Lecturer: Here is the problem. Model the π sextet of benzene by N = 6 electrons of total spin S = 0 on a ring of six orthonormal atomic functions χₚ, with p counted modulo 6. The Hamiltonian H is the sum of h(i) over electrons and g(i,j) over electron pairs. The operator h has the element −t between neighbouring atoms and no other; g equals U when both electrons are on one atom and zero otherwise. The six real, normalised orbitals are

φₘ = Σₚ aₚₘχₚ = (χₘ + λχₘ₋₁ + λχₘ₊₁)/√ν,  ν = 1 + 2λ².

The assumed model parameters are t = 2.5 eV, U = 7 eV and λ = 0.31. The spin-coupled wavefunction is

Ψ = 𝒜(φ₁…φ₆Θ),  Θ = Σₖ cₖΘₖ,

where 𝒜 antisymmetrises and the Θₖ span the singlet spin functions. Derive the energy expression, find the real cₖ of lowest energy at these fixed orbitals, and give the lowering relative to one Kekulé structure.

Student: The integrals sₘₙ = ⟨φₘ|φₙ⟩ and hₘₙ = ⟨φₘ|h|φₙ⟩ depend on the distance round the ring:

s₁₁ = 1, s₁₂ = 2λ/ν = 0.520, s₁₃ = λ²/ν = 0.0806, s₁₄ = 0,

h₁₁ = −4λt/ν = −2.600 eV, h₁₂ = −(1 + 3λ²)t/ν = −2.702 eV,

h₁₃ = −2λt/ν = −1.300 eV, h₁₄ = −2λ²t/ν = −0.4030 eV.

The repulsion integrals are

⟨mn|uv⟩ = ⟨φₘ(1)φₙ(2)|g|φᵤ(1)φᵥ(2)⟩ = U Σₚ aₚₘaₚₙaₚᵤaₚᵥ.

Why can't I keep the neighbour overlap and drop s₁₃?

Lecturer: The combination φ₁ − φ₂ + φ₃ − φ₄ + φ₅ − φ₆ has squared norm 6(1 − 2s₁₂ + 2s₁₃). The bracket is 0.121. Without s₁₃ it would be −0.0401, and a squared norm cannot be negative.

Student: Then the overlaps stay, and with 𝒜 on both sides I face (6!)² terms.

Lecturer: One sum suffices. Take 𝒜 = (1/√N!) Σ ε(P)P, where the permutation P, of sign ε(P), hands electron i the orbital and spin label that electron Pᵢ had. Then 𝒜 is Hermitian, commutes with H and obeys 𝒜² = Σ ε(P)P. Each term factorises into a spatial and a spin part. Define

Vₖₗ(P) = ε(P)⟨Θₖ|P|Θₗ⟩.

Writing s(m,n) for sₘₙ and summing over all P, the squared norm is

D = ⟨Ψ|Ψ⟩ = Σ c†V(P)c Πᵢ s(i,Pᵢ).  (1)

Since H contains no spin, ⟨Ψ|H|Ψ⟩ has the same spin factors. The operator h(m) replaces the overlap factor i = m by an element of h, and g(m,n) replaces the two factors i = m, n by a repulsion integral.

Let D(m|n) be the part of (1) with Pₘ = n, with the factor i = m omitted. Let D(mn|uv) be the part with Pₘ = u and Pₙ = v, with the factors i = m, n omitted; it is zero for m = n or u = v. Collecting the coefficient of each integral, with all indices running from 1 to N, gives

E = D⁻¹[Σ D(m|n)hₘₙ + ½ Σ D(mn|uv)⟨mn|uv⟩].  (2)

Student: I see no exchange term, and I don't see why the ½ is there.

Lecturer: The second sum contains the exchanged integral ⟨mn|vu⟩ with its own coefficient D(mn|vu). It also counts each electron pair twice, as (m,n) and (n,m), hence the ½. Sorting the terms of (1) by the value of Pₘ, for any one fixed m, gives a recursion that will check our numbers:

D = Σₙ D(m|n)sₘₙ.  (3)

Student: The cₖ stand in both numerator and denominator of (2). How can that give a linear problem?

Lecturer: Both are quadratic forms in c. Replacing c†V(P)c by Vₖₗ(P) turns D into a matrix Dₖₗ, and the two terms in the bracket of (2) into matrices Tₖₗ and Wₖₗ. With Hₖₗ = Tₖₗ + Wₖₗ, we have E Σ cₖDₖₗcₗ = Σ cₖHₖₗcₗ. The matrices are real and symmetric, so differentiating and setting ∂E/∂cₖ = 0 gives the generalised eigenproblem

Σₗ (Hₖₗ − E Dₖₗ)cₗ = 0.  (4)

Its dimension is the number of spin strings with projection S minus the number with projection S + 1. In binomial coefficients,

f(N,S) = C(N, N/2 − S) − C(N, N/2 − S − 1),

so f(6,0) = 20 − 15 = 5. With the singlet pair [mn] = (↑ₘ↓ₙ − ↓ₘ↑ₙ)/√2, take the Rumer basis:

Kekulé: Θ₁ = [12][34][56], Θ₂ = [32][54][16];

Dewar: Θ₃ = [14][32][56], Θ₄ = [52][34][16], Θ₅ = [36][12][54].

Student: Those aren't orthogonal, and each matrix element still has 6! terms.

Lecturer: No step assumed orthogonal Θₖ, and the terms group into determinants. Let I be the triple of spin-up electrons in a string and Ī the other three, both in ascending order. Let ε(I) be the sign of the sequence (I,Ī), and bₖ(I) the coefficient of that string in Θₖ. Between strings I and J, the permutations that survive spin integration carry I onto J and Ī onto J̄. Summing over I and J,

Dₖₗ = Σ ε(I)ε(J) bₖ(I)bₗ(J) det s[I,J] det s[Ī,J̄],  (5)

where s[I,J] is the 3 × 3 block of the overlap matrix with rows I and columns J.

Now treat the 36 overlaps as independent variables. Each term of (1) has one factor from every row, so

D(m|n) = ∂D/∂sₘₙ,  D(mn|uv) = ∂²D/∂sₘᵤ∂sₙᵥ.

Let h also denote the matrix hₘₙ, and let qₚ be the matrix with elements aₚₘaₚᵤ. The chain rule gives

Tₖₗ = (d/dx) Dₖₗ(s + xh),  Wₖₗ = (U/2) Σₚ (d²/dy²) Dₖₗ(s + yqₚ),  (6)

at x = y = 0, with x in eV⁻¹ and y dimensionless.

Student: Must I evaluate every element of three 5 × 5 matrices?

Lecturer: Turning the ring by one atom reverses three singlet pairs and permutes six orbitals cyclically, which makes four sign changes. The turn therefore swaps the two Kekulé wavefunctions and cycles the three Dewar wavefunctions with no net sign. Five distinct elements remain in each matrix, and (5) and (6) give them:

kl | Dₖₗ | Tₖₗ (eV) | Wₖₗ (eV) | Hₖₗ (eV)
11 | 1.4583 | −24.024 | 9.0115 | −15.013
12 | 0.82098 | −15.868 | 5.7310 | −10.137
13 | 0.97391 | −17.120 | 6.2981 | −10.822
33 | 1.0734 | −16.815 | 6.2869 | −10.528
34 | 0.74090 | −13.773 | 5.0033 | −8.7698

Student: Then doesn't symmetry make Θ₁ + Θ₂ the answer?

Lecturer: The wavefunction built on Θ₃ + Θ₄ + Θ₅ is unchanged by the turn too, so the two can mix. In the basis of these two sums, either matrix M = D or H becomes

M′₁₁ = 2(M₁₁ + M₁₂),  M′₁₂ = 6M₁₃,  M′₂₂ = 3(M₃₃ + 2M₃₄),

and (4) requires

(H′₁₁ − E D′₁₁)(H′₂₂ − E D′₂₂) − (H′₁₂ − E D′₁₂)² = 0.

The roots are E₀ = -11.063 eV and -2.171 eV. The difference Θ₁ − Θ₂ decouples and gives (H₁₁ − H₁₂)/(D₁₁ − D₁₂) = -7.650 eV. The two independent Dewar differences each give (H₃₃ − H₃₄)/(D₃₃ − D₃₄) = -5.287 eV. Thus E₀ is the lowest of the five roots. Its vector is c = (1, 1, r, r, r), with

r = −(H′₁₂ − E₀D′₁₂)/(H′₂₂ − E₀D′₂₂) = 0.4674.

Student: I still haven't seen (2) and (3) work with numbers.

Lecturer: For this c, equation (5) gives D = 11.696, and its derivatives are

D(1|1) = 9.2117, D(1|2) = 2.5709, D(1|3) = −1.1775, D(1|4) = −1.5725.

By ring symmetry, and with s₁₄ = 0, the right side of (3) is

D(1|1) + 2D(1|2)s₁₂ + 2D(1|3)s₁₃ = 11.696,

which reproduces D. The one-electron term of (2) is

6[D(1|1)h₁₁ + 2D(1|2)h₁₂ + 2D(1|3)h₁₃ + D(1|4)h₁₄] = −204.89 eV,

and the two-electron term is Σ cₖWₖₗcₗ = 75.489 eV. Hence

E = (−204.89 eV + 75.489 eV)/11.696 = -11.063 eV,

equal to the root E₀.

Student: And how much of that comes from mixing the structures?

Lecturer: One Kekulé structure with the same orbitals has the energy H₁₁/D₁₁ = -10.295 eV. Optimising the spin coupling therefore lowers the energy by 0.769 eV, to E₀ = -11.063 eV. These values belong to the assumed model at fixed λ, and by the variational principle E₀ is an upper bound to that model's lowest singlet energy.

How much of this lowering needs the Dewar structures? The plot shows the energy (2) for c = (1, 1, r, r, r) against r, at fixed t = 2.5 eV, U = 7 eV and λ = 0.31. At r = 0 the two Kekulé structures together already lie 0.74 eV below a single one, and the Dewar structures add only 0.029 eV at the shallow minimum, r = 0.4674.

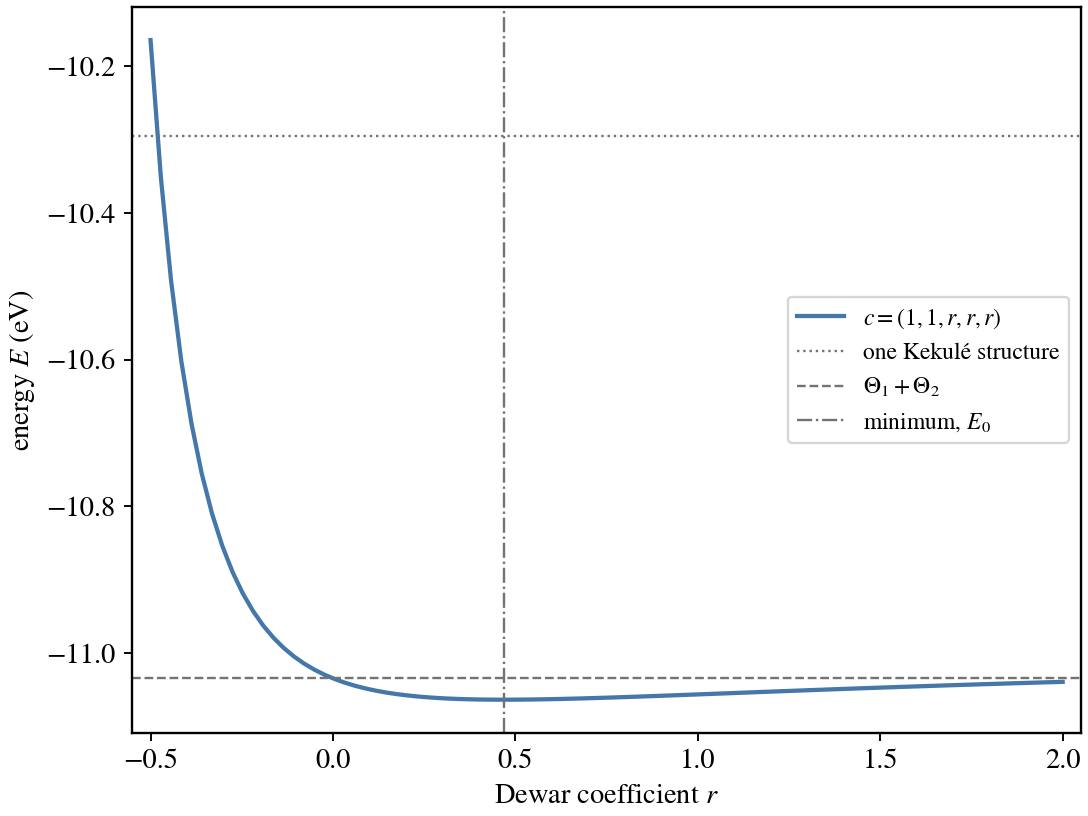

